# Third-order energy of the Hubbard dimer: limits and scaling

## The three diagrams

I work at zero temperature with a nondegenerate canonical Hartree–Fock determinant as reference. I write $H(\lambda)=H_0+\lambda(H-H_0)$, with $H_0$ the sum of the Fock operators, and call $E^{(n)}$ the coefficient of $\lambda^n$ in the energy that starts from this determinant. The spin orbitals $i,j,k,l$ are occupied and $a,b,c,d$ are empty. In $\langle pq|rs\rangle$ the first electron carries $p,r$ and the second carries $q,s$. I define

$$\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle,\qquad D_{ij}^{ab}=\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b,$$

and require every $D_{ij}^{ab}$ to be nonzero.

The linked-cluster theorem restricts the energy to connected diagrams, and beyond first order those in which a line closes on its own vertex cancel against the Fock potential. One Hugenholtz diagram remains at second order and three at third order. Each carries a factor $1/2$ per equivalent pair of lines, meaning two lines with the same start and the same end. With unrestricted sums,

$$E^{(2)}=\frac14\sum\frac{|\langle ij\|ab\rangle|^2}{D_{ij}^{ab}},\qquad E^{(3)}=E_{pp}+E_{hh}+E_{ph},$$

$$E_{pp}=\frac18\sum\frac{\langle ij\|ab\rangle\langle ab\|cd\rangle\langle cd\|ij\rangle}{D_{ij}^{ab}D_{ij}^{cd}},$$

$$E_{hh}=\frac18\sum\frac{\langle ij\|ab\rangle\langle kl\|ij\rangle\langle ab\|kl\rangle}{D_{ij}^{ab}D_{kl}^{ab}},$$

$$E_{ph}=\sum\frac{\langle ij\|ab\rangle\langle kb\|cj\rangle\langle ac\|ik\rangle}{D_{ij}^{ab}D_{ik}^{ac}}.$$

The particle and hole ladders have three equivalent pairs each, and the particle–hole ring has none. The sign is $(-1)^{n_h+n_l}$ for $n_h$ hole lines and $n_l$ loops, with the loops read from the direct integrals as written. The counts $(n_h,n_l)$ are $(2,2)$, $(4,2)$ and $(3,3)$, so all three signs are positive.

## Evaluation on two sites

I put two electrons into

$$H=-t\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\sum_{m=1}^{2}n_{m\uparrow}n_{m\downarrow}+Vn_1n_2,$$

with $t>0$, real $U$ and $V\ge0$. The half-filled Hubbard dimer is $V=0$. I carry the intersite repulsion $V$ to find out what the result at $V=0$ depends on.

In the orbitals $g,u=(|1\rangle\pm|2\rangle)/\sqrt2$ the spatial integrals are

$$\langle gg|gg\rangle=\langle uu|uu\rangle=\langle gu|gu\rangle=J=\frac{U+V}{2},\qquad \langle gg|uu\rangle=\langle gu|ug\rangle=K=\frac{U-V}{2}.$$

Integrals with an odd number of $u$ vanish by reflection symmetry. The Fock matrix is therefore diagonal and $g^2$ is a canonical reference, with $E_{\rm HF}=-2t+J$, $\varepsilon_g=-t+J$ and $\varepsilon_u=t+2J-K$. Every denominator equals $-\Delta$, where $\Delta=2(2t+V)$, and $E^{(2)}=-K^2/\Delta$.

In a ladder each of the three pairs has two orderings, and the eight equal terms cancel the factor $1/8$. In the ring, fixing $i$ and $a$ forces $k=j$ and $c=b$. The outer integrals then multiply to $K^2$. The middle one is $K-J$ for the two choices in which $j$ and $b$ have equal spins, and $-J$ for the other two. Hence

$$E_{pp}=E_{hh}=J\left(\frac{K}{\Delta}\right)^2,\qquad E_{ph}=2\left[(K-J)-J\right]\left(\frac{K}{\Delta}\right)^2,$$

$$E^{(3)}=-2(J-K)\left(\frac{K}{\Delta}\right)^2=-\frac{V(U-V)^2}{8(2t+V)^2}.\tag{1}$$

At $V=0$ the Coulomb and exchange integrals coincide, and the three terms sum to zero for every $U$ and $t$.

I check this without diagrams. The even singlets $g^2$ and $u^2$ form a closed block of $H(\lambda)$, with off-diagonal element $\lambda K$ and diagonal elements that differ by $2(\Delta/2-\lambda V)$. Measured from the $g^2$ element, which is linear in $\lambda$, the lower eigenvalue is

$$E_c(\lambda)=\frac{\Delta}{2}-\lambda V-\sqrt{\left(\frac{\Delta}{2}-\lambda V\right)^2+(\lambda K)^2}.\tag{2}$$

Expansion in $\lambda$ reproduces $E^{(2)}$ and Eq. (1), and it gives $E^{(4)}=K^2(K^2-4V^2)/\Delta^3$. At $\lambda=1$ the total energy is $E_{\rm gs}=J-\sqrt{4t^2+K^2}$. This lies below the triplet at $V$ and the odd singlet at $U$, so it is the ground-state energy, and $E_c\equiv E_c(1)$ is the correlation energy.

## Dimensional analysis

An order-$n$ term has $n$ integrals and $n-1$ denominators, so it is homogeneous of degree one in $(t,U,V)$. At $V=0$ the integrals are proportional to $U$ and the denominators to $t$. For $n\ge2$ this leaves $E^{(n)}\propto t\,x^n$, where I choose $x=U/(4t)$. Explicitly,

$$E^{(2)}=-tx^2,\qquad E_{pp}=E_{hh}=\tfrac12tx^3,\qquad E_{ph}=-tx^3,$$

$$E_c=2t\left(1-\sqrt{1+x^2}\right).\tag{3}$$

Large $t$ and small $|U|$ are thus one regime, and small $t$ and large $|U|$ are the other. Equation (3) is even in $x$, so every odd order from the third upward vanishes. I keep $V=0$ for the next three sections.

## Small $|U|$ or large $t$

For $|x|<1$ the binomial series gives

$$E_c=-tx^2+\tfrac14tx^4-\tfrac18tx^6+O(tx^8).$$

The leading correction to second order is $E^{(4)}=tx^4/4$. Each third-order diagram is of lower order in $x$ than this correction. Keeping one or two of the three adds $\pm tx^3/2$ or $\pm tx^3$, so any incomplete set raises the error from $O(tx^4)$ to $O(tx^3)$.

## Large $|U|$ or small $t$

For $|x|>1$ I expand Eq. (3) in $1/|x|$:

$$E_c=-2t|x|+2t-\frac{t}{|x|}+\frac{t}{4|x|^3}+O\!\left(t|x|^{-5}\right).$$

For $U>0$ the first two terms cancel $E_{\rm HF}$ and leave

$$E_{\rm gs}=-\frac{4t^2}{U}+\frac{16t^4}{U^3}+O\!\left(\frac{t^6}{U^5}\right).$$

For $U<0$ the same expansion gives $E_{\rm gs}=U-4t^2/|U|+O(t^4/|U|^3)$. As $t\to0$ at fixed nonzero $U$, the correlation energy tends to $-|U|/2$, while $E^{(2)}$ diverges as $1/t$ and each third-order diagram as $1/t^2$. The vanishing of their sum therefore says nothing about convergence.

## Crossovers

The relative error through third order follows from Eq. (3):

$$\delta=\frac{E^{(2)}+E^{(3)}}{E_c}-1=\frac{\sqrt{1+x^2}-1}{2}.$$

It is positive for $U\ne0$, starts as $x^2/4-x^4/16$, and approaches $(|x|-1)/2$ at large $|x|$. A chosen tolerance $\delta$ is reached at $|U|=8t\sqrt{\delta(1+\delta)}$. I find three further scales that involve no tolerance.

- **$U=2t$.** I rotate the orbitals of the two spins oppositely, to $g\cos\theta\pm u\sin\theta$. The determinant then has energy $-2t\cos2\theta+(U/2)\cos^{2}(2\theta)$, with curvature $8t-4U$ at $\theta=0$. Beyond $U=2t$ the reference is no longer a minimum among determinants.
- **$|U|=4t$.** The branch points of Eq. (3) at $x=\pm\mathrm i$ set the radius of convergence to $|x|=1$. Here also $|E_{ph}|=|E^{(2)}|$. For $2t<U<4t$ the series converges to the ground-state energy although its reference is unstable.
- **$|U|=8t$.** The leading asymptotes $-tx^2$ and $-2t|x|$ meet. Each ladder, and also $E^{(4)}$, equals $E^{(2)}$ in magnitude.

## Small and large $V$

I now take $U>0$ and restore $V$. Equation (1) has the limits

$$E^{(3)}=-\frac{U^2V}{32t^2}\left[1-2\frac VU-\frac Vt+O(V^2)\right]\qquad(V\ll t,U),$$

$$E^{(3)}=-\frac V8+\frac{U+2t}{4}+O(1/V)\qquad(V\gg t,U).$$

The cancellation is lost at first order in $V$. For $V\ne U$ the ratio $E^{(3)}/E^{(2)}=V/(2t+V)$ is independent of $U$. It crosses over from $V/(2t)$ to 1 at $V=2t$.

As $V$ grows from zero, $|E^{(3)}|$ overtakes $E^{(4)}$ when $K^2-4V^2=4(2t+V)V$, that is, when $(U-V)^2=32(t+V)V$. The positive root is

$$V_*=\frac{U^2}{16t+U+4\sqrt{16t^2+2U(t+U)}}=\frac{U^2}{32t}\left[1-\frac x4+O(x^2)\right].$$

At weak coupling, an intersite repulsion of relative size $V/U\simeq x/8$ thus makes third order as large as fourth.

## Numbers

I read the dimer as a model double quantum dot in a semiconductor, with assumed $t=$ 2 meV and assumed $U=$ 3 meV, so that $x=$ 0.375. All values below belong to this model.

Against the exact $|E_c|$ I compare the magnitudes of $E^{(2)}$, one ladder, the ring and $E^{(4)}$, plotted as functions of $U$ at $t=$ 2 meV and $V=0$. The two ladders cancel the ring at every $U$, so the result through third order is $E^{(2)}$, which follows $E_c$ closely up to about the instability at $U=2t$ and increasingly overshoots it beyond. The ring overtakes $|E^{(2)}|$ at the radius of convergence, $U=4t$, and each ladder and $E^{(4)}$ do so at $U=8t$.

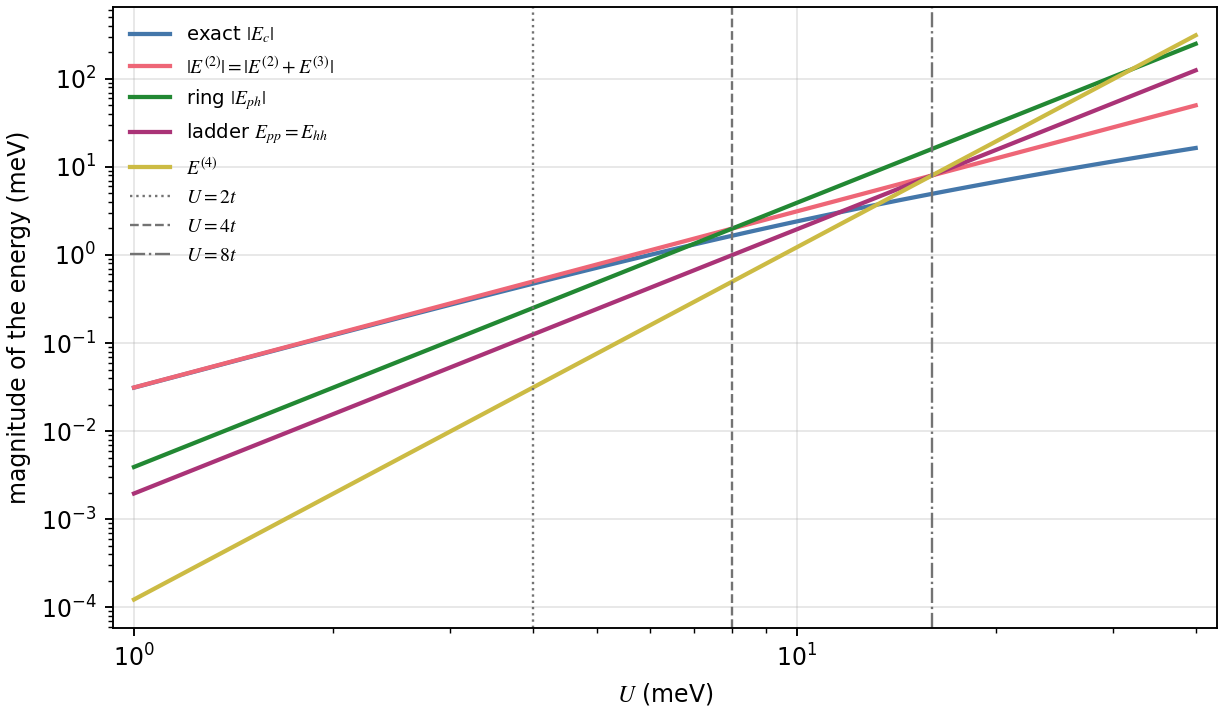

At $V=0$ each ladder contributes 0.0527 meV and the ring contributes −0.105 meV. The correlation energy through third order stays at $E^{(2)}=$ −0.281 meV, against $E_c=$ −0.272 meV, a relative error of 3.40 %. The error reaches $\delta=$ 0.01 at $U=$ 1.61 meV and $\delta=$ 0.1 at $U=$ 5.31 meV.

In the table I vary $U$ at the same $t$ and at $V=0$. The three middle rows are the three crossovers, and energies are in meV.

| $U$ | $x$ | $E^{(2)}$ | $E_{pp}=E_{hh}$ | $E_{ph}$ | $E^{(4)}$ | $E_c$ |
|---|---|---|---|---|---|---|
| 1 | 0.125 | −0.0312 | 0.00195 | −0.00391 | 1.22 × 10⁻⁴ | −0.0311 |
| 4 | 0.500 | −0.500 | 0.125 | −0.250 | 0.0312 | −0.472 |
| 8 | 1 | −2 | 1 | −2 | 0.500 | −1.66 |
| 16 | 2 | −8 | 8 | −16 | 8 | −4.94 |
| 40 | 5 | −50 | 125 | −250 | 312 | −16.4 |

Returning to $U=$ 3 meV, I find $V_*=$ 0.122 meV. An assumed $V=$ 0.5 meV lies above this value. Each ladder then gives 0.0338 meV and the ring gives −0.0868 meV. Their sum, $E^{(3)}=$ −0.0193 meV, exceeds $E^{(4)}=$ 0.00121 meV in magnitude.